Question: Does an erbium-doped fibre amplifier copy weak coherent states?

I send in a pulse in a coherent state, either |α⟩ or |−α⟩, with mean photon number |α|² = 0.1. The amplifier has power gain 2, and a 50:50 coupler follows it. The mean amplitude at each coupler output equals the input amplitude. Do I now hold two copies of the unknown state? If not, how far off are they?

Answer

No. I first give a tempting argument for "yes", which is wrong, and then repair it.

Model and conventions: the pulse occupies one mode a, with [a, a†] = 1. The fibre is lossless and its erbium ions are fully inverted. The second coupler input v is in the vacuum. Coherent states are |α⟩ = D(α)|0⟩, with D(α) = exp(αa† − α*a).

WRONG ATTEMPT (it leaves out the ions)

(1) Power gain 2 multiplies the amplitude by √2, so the amplified mode is b = √2 a.

(2) The coupler outputs are d₁ = (b + v)/√2 and d₂ = (b − v)/√2.

(3) Since a|α⟩ = α|α⟩ and v|0⟩ = 0, the input |α⟩|0⟩ is an eigenvector of both d₁ and d₂ with eigenvalue α. Both outputs are therefore in the state |α⟩.

Wrong answer: |α⟩ → |α⟩|α⟩ for every α, with fidelity 1.

The symptom

Compare the two possible inputs. Their overlap is

s = ⟨α|−α⟩ = exp(−2|α|²) = 0.819.

The claimed outputs have overlap s² = 0.670. The attempt contains no system besides the pulse and the coupler vacuum, so its evolution must preserve inner products. It does not.

The faulty line

Line (1) is at fault. It gives [b, b†] = 2, whereas a mode needs 1. The missing piece is the ions, an ancilla whose final state depends on α. Represent them by a bosonic mode c, initially in its vacuum, where c† lowers the excitation of the ions by one quantum. The mended line is

b = √2 a + c†, so that [b, b†] = 2 − 1 = 1.

Mended derivation, part 1: can any ancilla rescue perfect copying?

Suppose a channel maps ψ to ψ⊗ψ and φ to φ⊗φ. Write the channel as an isometry V into the outputs and an ancilla, followed by discarding the ancilla. The two outputs are in a pure state, so the joint vector factorises:

V|ψ⟩ = |ψ⟩|ψ⟩|e_ψ⟩
V|φ⟩ = |φ⟩|φ⟩|e_φ⟩

The ancilla states may differ. Taking the inner product gives

⟨ψ|φ⟩ = ⟨ψ|φ⟩² ⟨e_ψ|e_φ⟩.

Because |⟨e_ψ|e_φ⟩| ≤ 1, this yields |⟨ψ|φ⟩| ≤ |⟨ψ|φ⟩|². A number between 0 and 1 satisfies this only if it is 0 or 1. The states are therefore orthogonal or identical up to a phase. This is the no-cloning theorem.

Your two states are neither. Copying them would need an ancilla overlap of 1/s = 1.22, which exceeds 1. No choice of ancilla can supply it.

Would dimmer or brighter pulses escape this limit? The plot shows the overlap s of |α⟩ and |−α⟩, and the overlap s² that two perfect copies of each would have, against the mean photon number |α|². The curves meet at |α|² = 0, where the two inputs are identical, and close up again only as both overlaps fall towards zero; everywhere between, s² lies below s and perfect copying is ruled out.

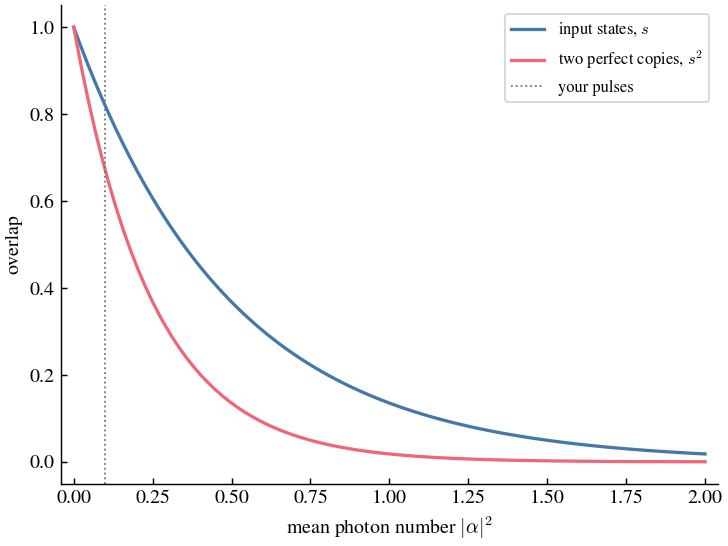

Mended derivation, part 2: what the amplifier delivers

The mended line is b = U†aU, with

U = exp[r(a†c† − ac)], cosh r = √2, sinh r = 1.

Moving the input displacement through U gives

U|α⟩|0⟩ = D_a(√2 α) D_c(α*) U|0⟩|0⟩.

The factor D_c(α*) shows the ions recording the input. The remaining vector is

U|0⟩|0⟩ = Σₙ 2^(−(n+1)/2) |n⟩|n⟩, n = 0, 1, 2, …

Discarding c leaves the diagonal mixture with weights 2^(−(n+1)). The same mixture can be written with coherent states:

Σₙ 2^(−(n+1)) |n⟩⟨n| = ∫ d²γ (1/π) exp(−|γ|²) |γ⟩⟨γ|,

where d²γ = d(Re γ) d(Im γ). The phase integral removes the off-diagonal terms, and the radial integral gives the weights.

After the displacement, the amplified pulse is a mixture of states |√2 α + γ⟩ with this Gaussian weight. The coupler turns each one into

|α + γ/√2⟩ |α + γ/√2⟩.

Each output has the right mean amplitude, α, but both carry the same random displacement γ/√2.

Size of the error

For one output, |⟨α|α + γ/√2⟩|² = exp(−|γ|²/2). For the pair, this factor is squared. Averaging over γ gives:

Fidelity of one output with |α⟩: 1/(1 + 1/2) = 2/3, not 1.
Fidelity of the pair with |α⟩|α⟩: 1/(1 + 1) = 1/2, not 1.
Mean photon number per output: |α|² + 1/2 = 0.600, not 0.1.

The wrong attempt thus overstates the pair fidelity by a factor of 2, whatever α is. For your pulses it also understates the photon number at each output by a factor of 6.0. The extra half photon per output comes from the c† that line (1) dropped.